Dear colleague,

In the model below, the leading low-temperature change of $\sigma/\sigma(0)$ in the strong-screening limit is $-2T/T_F$. The problem fixes the premises, and the solution derives the coefficient of $T/T_F$ in this limit and at your density.

## Problem

A Si(001) MOSFET holds $n=$ 2 × 10¹¹ cm$^{-2}$ electrons between 0.3 K and 1 K. Its zero-temperature conductivity is specified as $\sigma(0)=$ 20 $e^2/h$. The model has these premises:

- The electrons form a sheet of zero thickness at the Si/SiO$_2$ interface, in one parabolic subband of assumed mass 0.19 $m_e$. Two spins and two valleys, assumed degenerate, give $g=4$.
- The silicon permittivity is 11.7 (compiled value at 300 K, Ioffe Institute), kept unchanged at low temperature. The oxide permittivity is an assumed 3.9. Both media fill half-spaces, so the sheet sees the mean $\kappa=$ 7.80.
- Uncorrelated impurities of charge $\pm e$ and areal density $N_i$ lie in the sheet. They scatter elastically within a valley, in the Born approximation, and are screened in the random-phase approximation. No other scattering acts.

Find (a) $T_F$ and $q_0=q_{TF}/2k_F$; (b) the linear term of $\sigma(T)$ for $q_0\to\infty$; (c) its coefficient at the actual $q_0$, and the slope of $\sigma$ as $T\to0$.

## Solution

### (a) Scales

The density of states is $D=gm/(2\pi\hbar^2)$. Hence

$$k_F=\sqrt{\frac{4\pi n}{g}},\qquad E_F=k_BT_F=\frac nD,\qquad q_{TF}=\frac{e^2D}{2\varepsilon_0\kappa}.$$

The data give $k_F=$ 0.0793 nm$^{-1}$, $E_F=$ 1.26 meV and $T_F=$ 14.6 K. With $q_{TF}=$ 1.84 nm$^{-1}$, the screening ratio is $q_0=$ 11.6.

### (b) The linear term

**Screening.** Let $P(q,T)$ be the static polarisability divided by $D$. At zero temperature and Fermi energy $\mu'=\hbar^2k_{\mu'}^2/2m$, the Lindhard integral is

$$P_0=\frac2\pi\int_0^{k_{\mu'}}k\,dk\int_0^{2\pi}\frac{d\vartheta}{q^2+2kq\cos\vartheta}.$$

The principal value of the angular integral is $2\pi/(q\sqrt{q^2-4k^2})$ for $q>2k$ and zero for $q<2k$. With $y=\hbar^2q^2/8m$, the radial integral gives

$$P_0=1-\sqrt{1-\mu'/y}\;\Theta(y-\mu').$$

The singularity lies at $y=\mu'$, which is $q=2k_{\mu'}$.

A Fermi function is an average of step functions over $\mu'$, with weight

$$w(\mu'-\mu)=\frac{1}{4k_BT\cosh^2[(\mu'-\mu)/2k_BT]}.$$

Since the Lindhard integral is linear in the occupation, $P(q,T)$ is the same average of $P_0$. Write $P=1-\delta$. Up to terms exponentially small in $T_F/T$, $\delta$ is the average of $\sqrt{1-\mu'/y}\,\Theta(y-\mu')$, and $\mu=E_F$.

**Scattering rate.** The screened potential is $U(q)=e^2/[2\varepsilon_0\kappa(q+q_{TF}P)]$. For scattering angle $\theta=2\varphi$, the momentum transfer is $q=2k\sin\varphi$ and $1-\cos\theta=2\sin^2\varphi$. The golden rule then gives

$$\frac1{\tau(\varepsilon)}=A\int_0^{\pi/2}\frac{\sin^2\varphi\;d\varphi}{[(k/k_F)\sin\varphi+q_0P]^2},\qquad A=\frac{4N_im}{\pi\hbar^3}\left(\frac{e^2}{4\varepsilon_0\kappa k_F}\right)^2.$$

The bracket is dimensionless and $A$ has the unit s$^{-1}$. At $T=0$ and $\varepsilon=E_F$, where $P=1$, this becomes

$$\frac1{\tau_0}=\frac{A\,J(q_0)}{(1+q_0)^2},\qquad J(q_0)=\int_0^{\pi/2}\left[\frac{(1+q_0)\sin\varphi}{\sin\varphi+q_0}\right]^2d\varphi .$$

**Effect of the singularity.** For $\varepsilon$ within a few $k_BT$ of $E_F$, $\delta$ contributes near backscattering, $\sin\varphi\to1$. Expanding the integrand there to first order in $\delta$ gives

$$\Delta\frac1\tau=\frac{2Aq_0}{(1+q_0)^3}\int\delta\,d\varphi .$$

Now $y=\varepsilon\sin^2\varphi$, so $d\varphi=dy/[2\sqrt{y(\varepsilon-y)}]$. For one value $\mu'<\varepsilon$, to leading order,

$$\int\delta\,d\varphi=\frac1{2E_F}\int_{\mu'}^{\varepsilon}\sqrt{\frac{y-\mu'}{\varepsilon-y}}\,dy=\frac{\pi}{4}\,\frac{\varepsilon-\mu'}{E_F}.$$

For $\mu'>\varepsilon$ the result is zero. With $z=(\varepsilon-\mu)/k_BT$, the average over $\mu'$ replaces $\varepsilon-\mu'$ by $k_BT\ln(1+e^z)$. Therefore

$$\tau_0\,\Delta\frac1\tau=C(q_0)\,\frac T{T_F}\ln(1+e^z),\qquad C(q_0)=\frac{\pi}{2}\,\frac{q_0}{(1+q_0)\,J(q_0)}.$$

**Conductivity.** The Boltzmann equation in two dimensions gives

$$\sigma=\frac{ne^2}{m}\int d\varepsilon\left(-\frac{\partial f}{\partial\varepsilon}\right)\frac{\varepsilon}{E_F}\,\tau(\varepsilon).$$

The part of $\varepsilon\tau$ obtained with $P=1$ is smooth at $E_F$. Its first-order variation is odd in $z$ and averages to zero, so it first contributes at order $T^2$. The remaining average follows from $f=1/(1+e^z)$:

$$\int_{-\infty}^{\infty}dz\left(-\frac{df}{dz}\right)\ln(1+e^z)=-\int_0^1\ln f\,df=1.$$

At $\varepsilon=\mu$ alone the logarithm equals $\ln2$; the average over carrier energies replaces this by 1. Thus

$$\sigma(T)=\sigma(0)\left[1-C(q_0)\frac T{T_F}+O\!\left((T/T_F)^{3/2}\right)\right].$$

The order of the remainder follows from the backscattering region. There $\delta$ scales as $(T/T_F)^{1/2}$ and the angular width scales as $(T/T_F)^{1/2}$, so the $\delta^2$ term scales as $(T/T_F)^{3/2}$.

For $q_0\to\infty$, $J\to\int_0^{\pi/2}\sin^2\varphi\,d\varphi=\pi/4$ and $C\to2$:

$$\boxed{\sigma(T)=\sigma(0)\left[1-\frac{2T}{T_F}\right]\quad\text{to linear order in }T/T_F,\quad q_{TF}\gg2k_F.}$$

The sign is metallic: warming weakens the screening near $2k_F$, which raises the backscattering rate and lowers $\sigma$.

### (c) Your density

At $q_0=$ 11.6, numerical integration gives $J=$ 0.805 and $C=$ 1.80. The linear term lowers the conductivity by these percentages of $\sigma(0)$:

| $T$ (K) | $T/T_F$ | Limit $C=2$ (%) | Actual $q_0$ (%) |
|---|---|---|---|
| 0.3 | 0.0205 | 4.10 | 3.69 |
| 1 | 0.0684 | 13.7 | 12.3 |

These entries are the linear contributions; the remainder of order $(T/T_F)^{3/2}$ is not included.

The slope as $T\to0$ is

$$\left.\frac{d\sigma}{dT}\right|_{T\to0}=-\frac{C\,\sigma(0)}{T_F}.$$

Its magnitude is 2.46 $e^2/h$ per kelvin at the actual $q_0$, against 2.74 $e^2/h$ per kelvin in the strong-screening limit. 

The coefficient rises with the screening ratio and approaches the strong-screening value 2 from below. The plot shows $C(q_0)$, which depends on no other parameter, with your density marked at $q_0=$ 11.6. There the curve still lies 10 % below the limit.

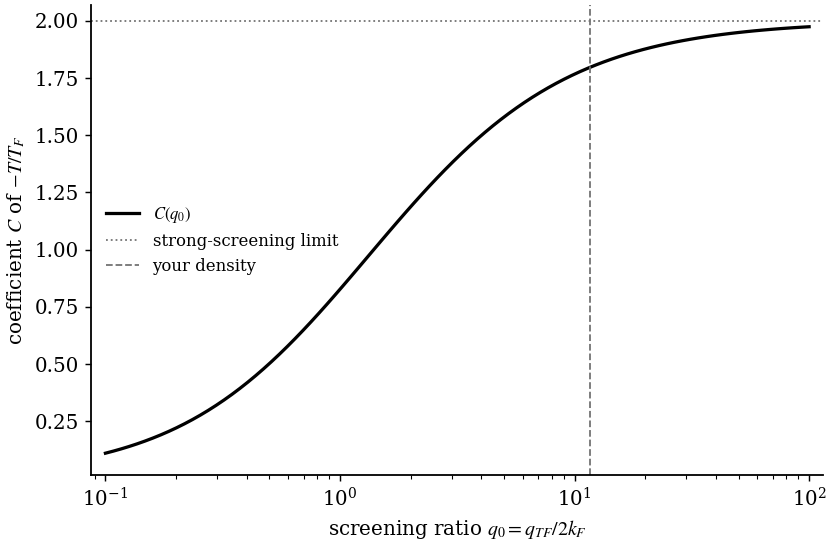

